# The empty skin of an electron gas

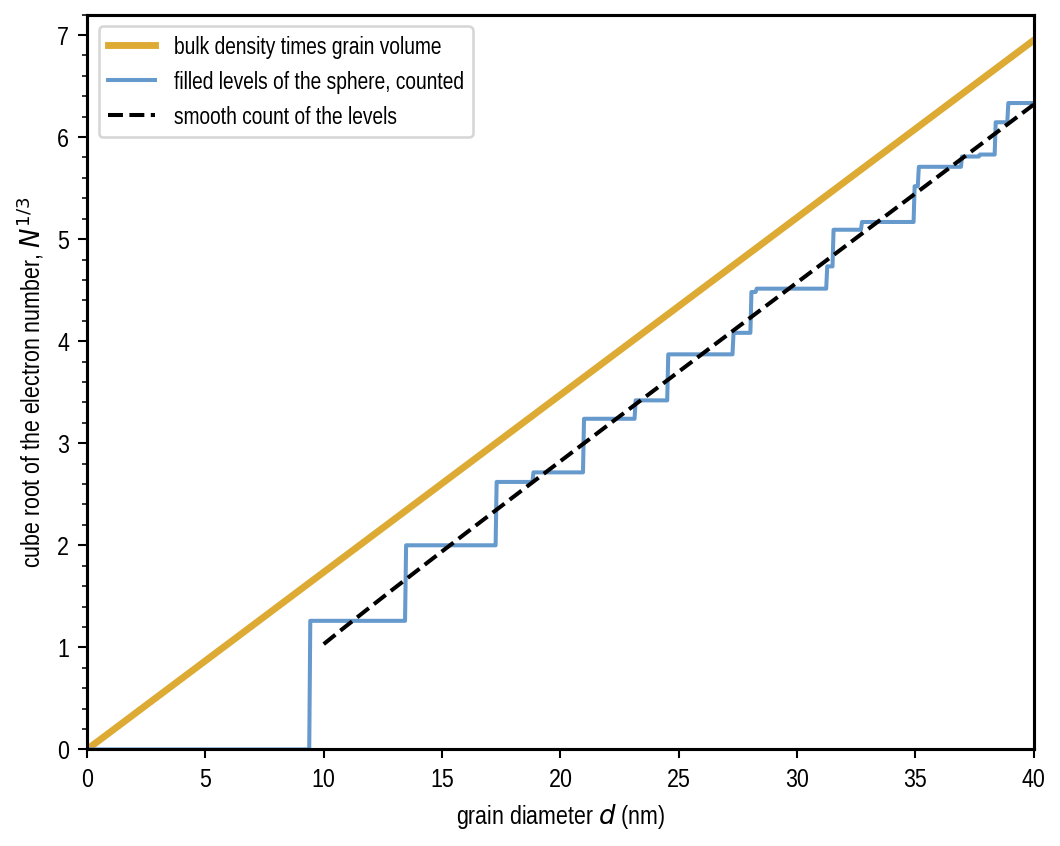

The figure counts electrons in semiconductor grains, modelled as free electrons in one spin-degenerate valley inside an impenetrable sphere. Every grain is filled to the same Fermi wavenumber $k_F$, whose value is not printed on the figure. It can be recovered from the position of the dashed line.

Since $N^{1/3}$ is plotted, a uniform density gives a straight line through the origin (yellow). The dashed line, which averages over the steps of the level count, runs almost parallel to it. In this plot, a parallel shift to the right means that the electrons fill a smaller sphere at the full bulk density. The shift narrows from about 4.1 nm at the lower end of the dashed line to 3.6 nm at height 6, where the wall is flatter. Averaged over the steps, the large grains thus hold as many electrons as if they had an empty skin of thickness $\delta \approx 1.8$ nm.

The skin exists because every standing wave must vanish at the wall. Near a flat wall this removes $k_F^2/(8\pi)$ electrons per unit area. Dividing by the bulk density $k_F^3/(3\pi^2)$ gives

$$\delta = \frac{3\pi}{8k_F} \approx \frac{1.18}{k_F}.$$

The measured skin therefore implies $k_F \approx 0.65\ \text{nm}^{-1}$, with the remaining curvature of the wall neglected.

The blue staircase offers a separate test. The lowest level of the sphere fills when half a Fermi wavelength fits into the radius, $k_F d/2 = \pi$. Read the diameter $d_1$ of the first riser and form $2\pi/d_1$: the result agrees with the value from the skin to within a few per cent.

The skin is thin, but its effect on the count is large. At $d = 20$ nm the dashed line stands at 2.82 and the yellow line at 3.47, and $(2.82/3.47)^3 \approx 0.54$: nearly half of the bulk count is missing.

At a real surface the barrier is finite and the waves leak out, so the shift shrinks and the first riser moves to smaller $d$. The slope for large grains still depends on $k_F$ alone. Slope and shift together thus separate the interior of a grain from its surface.